# How far can a flexible ring lower a barrier?

An oxygen molecule diffusing through silica must squeeze through rings of the network. Opening a ring makes the passage easier but costs elastic energy. Consider a minimal classical model: a harmonic ring of stiffness $k$, whose mean radius grows by $q$, and a passage barrier that falls from its resting height $E_0$ with slope $f$ until it reaches zero. The cheapest passage lies at the minimum of the summed energy. The three panels keep $E_0$ and $k$ fixed and steepen the barrier's fall; the parameters are chosen for illustration, not measured.

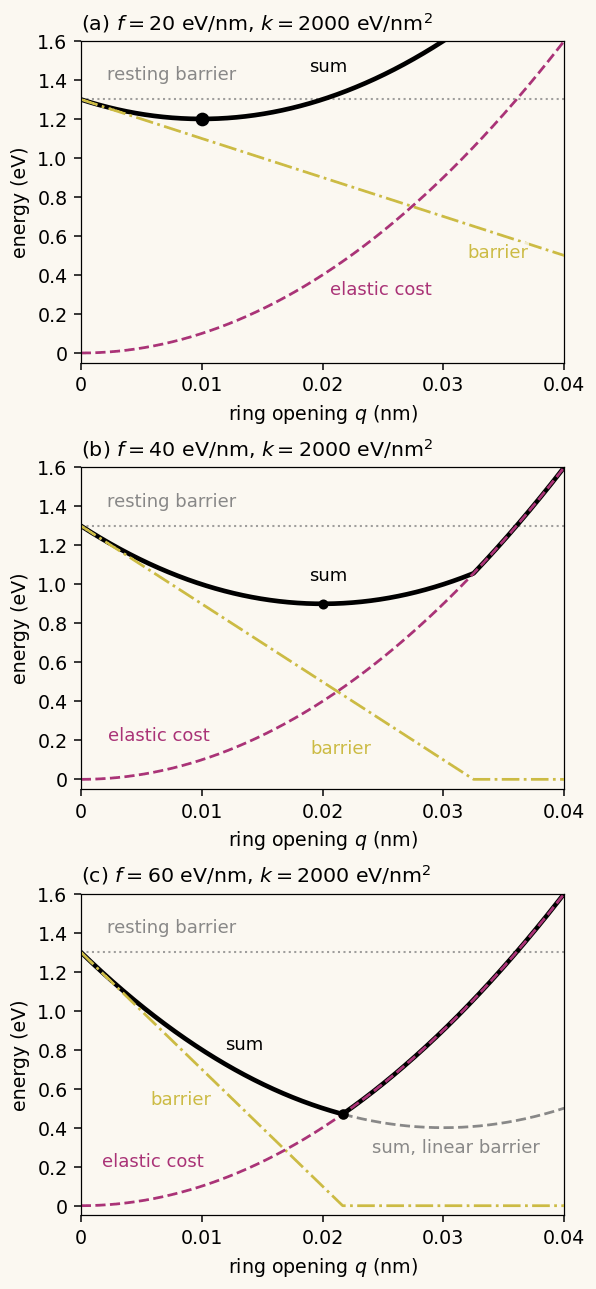

Measure the drop from the dotted line to the black dot in panel (a), then in panel (b). Doubling $f$ has made the drop four times as large. While the barrier is still falling, the sum is

$$E_0-fq+\tfrac12kq^2,$$

with its minimum at $q^*=f/k$. A steeper fall therefore helps twice over: each increment of opening removes more barrier, and the ring opens further. The net lowering is

$$\Delta=\frac{f^2}{2k}.$$

The vertical line through the dot in (b) shows how the energy is shared. Between $q=0$ and the dot, the yellow barrier curve falls by twice as much as the magenta elastic curve rises. Half of the gain is spent on opening the ring.

Panel (c) triples the original slope, so the quadratic law calls for nine times the drop in (a). The grey dashed curve has exactly that depth, but it gets there by letting the barrier become negative. The black curve turns upward earlier, at the corner where yellow reaches zero. Beyond this opening, $q_0=E_0/f$, there is no barrier left to remove, and further widening only costs energy. At the corner black meets magenta: the whole price of passage is now elastic,

$$E_{\min}=\tfrac12kq_0^2=\frac{kE_0^2}{2f^2}.$$

Both regimes follow from one dimensionless number, $\lambda=f^2/(kE_0)$, which is the ratio $q^*/q_0$:

$$\frac{E_{\min}}{E_0}=\begin{cases}1-\lambda/2, & \lambda\le 1,\\[2pt] 1/(2\lambda), & \lambda\ge 1.\end{cases}$$

The two branches join at $\lambda=1$ with equal value and equal slope. There the ring has removed exactly half of the resting barrier. A still steeper fall lowers the price further, but with diminishing returns.

**A new case.** Keep the barrier of panel (b), with $f=40$ eV/nm, but make the ring half as stiff: $k=1000$ eV/nm². What does the cheapest passage cost?

First find the regime. With $E_0=1.3$ eV,

$$\lambda=\frac{40^2}{1000\times1.3}\approx1.23,$$

so the minimum sits at the corner. The rest can be taken from the figure. The yellow curve in (b) does not depend on $k$, so its corner stays where it is, while every height on the magenta curve is halved. Read the black curve at its corner in (b) and divide by two: the answer is about 0.53 eV. The quadratic law would have given $1.3-0.8=0.5$ eV, slightly too low.

**From minimum to rate.** If the ring equilibrates between passages and the molecule does not strain it while resting in its cage, $E_{\min}$ also governs the thermally averaged rate. Well below $\lambda=1$, with the corner several thermal widths beyond $q^*$, it is the effective barrier, independent of temperature. Above $\lambda=1$ it is the low-temperature limit. A real barrier levels off gradually instead of ending at a corner, and then $f^2/2k$ is a good estimate only for $\lambda\ll1$; at larger $\lambda$ it overstates the gain.

**Try it.** Starting from panel (b), soften the ring at fixed $f$. At what stiffness does the dot first reach the corner, and how high is it then? *(About 1230 eV/nm²; 0.65 eV.)*